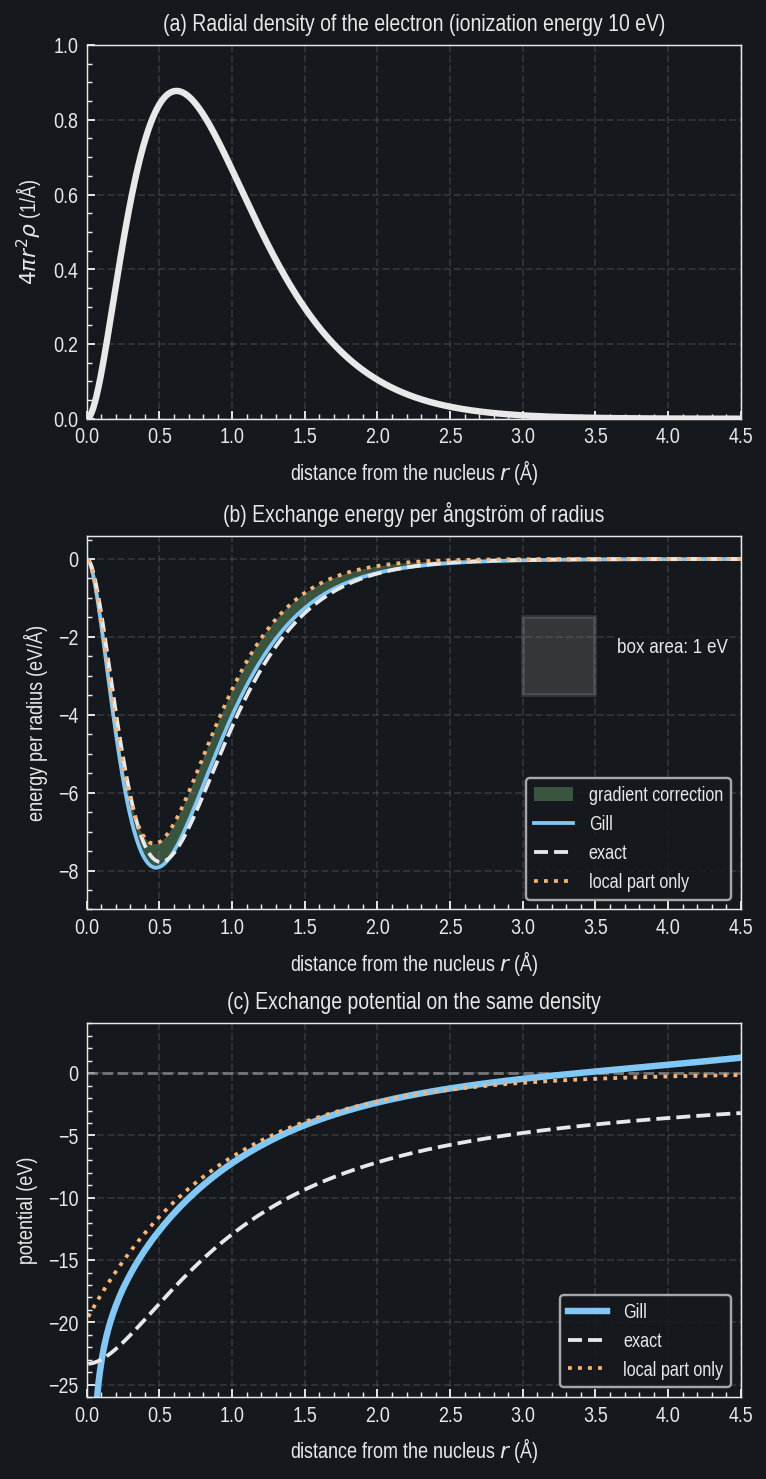

Start with one electron in a hydrogen-like 1s orbital, bound by 10 eV to a model nucleus of fractional charge. Its density is $\rho\propto e^{-\kappa r}$, with $\kappa=3.24\ \text{Å}^{-1}$; the factor $r^2$ in the shell volume produces the maximum in (a).

**Exact exchange.** With one electron, exchange must cancel the electron's repulsion with itself. The exchange potential is therefore minus the electrostatic potential of the cloud: finite at the nucleus and $-e^2/r$ far outside, the white dashed curve in (c). The energy is quadratic in $\rho$.

**Gill's 1996 functional.** The local energy density goes as $-\rho^{4/3}$, the gradient correction as $-|\nabla\rho|^{3/2}\rho^{-2/3}$. On this exponential $|\nabla\rho|=\kappa\rho$, so the correction falls only as $\rho^{5/6}$. Relative to the local part it grows outwards, which is why the green band in (b) is tallest not at the bottom of the well but farther out, near 0.74 Å. The blue curve then runs below the exact one on the inner side of the well and above it on most of the outer side. These errors nearly cancel: the integrals are $-7.26$ eV (Gill) and $-7.29$ eV (exact).

**The potential.** Differentiating the correction with respect to the density gives

$$v_g\propto\rho^{-1/6}\left(\frac{5}{12}-\frac{3}{\kappa r}\right).$$

The second term drives the blue curve in (c) down at the nucleus. The first, multiplied by a growing $\rho^{-1/6}$, lifts it through zero far out.

**How wrong is the potential on average?** Multiply the density by a number $t$. If an energy scales as $t^m$, its derivative at $t=1$ gives

$$\int\rho\,v\,d^3r=mE.$$

Here $m=2$ for exact exchange, $4/3$ for the local part and $3/2-2/3=5/6$ for the correction. Let $A$ be the area of the green band, in eV. Taking both total energies as $-7.3$ eV, the local part is $-7.3+A$, and

$$\langle v\rangle_{\rm exact}=2(-7.3)=-14.6\ \text{eV},$$

$$\langle v\rangle_{\rm Gill}=\tfrac43(-7.3+A)-\tfrac56A=-9.7+\tfrac12A\ \text{eV}.$$

Judge $A$ by comparing the band with the grey box, and insert it. Gill's potential comes out too shallow by about 5.4 eV on average. To check, go to the radius of the maximum in (a) and measure the gap between the blue and white curves in (c). It should be slightly larger than this average, because the gap narrows on both sides.

The sign of $A/2$ matters: at fixed total energy, the more of it the gradient term supplies, the shallower the mean potential. Matching the energy cannot repair the potential, since the powers of the density differ.

**The unplotted quantity** is the orbital's energy expectation value. With exact exchange it is $-10$ eV; with Gill's potential and the same orbital it is about $-10+5.4=-4.6$ eV. This holds for the prescribed density only: in a self-consistent calculation, the rising potential would not allow this exponential tail.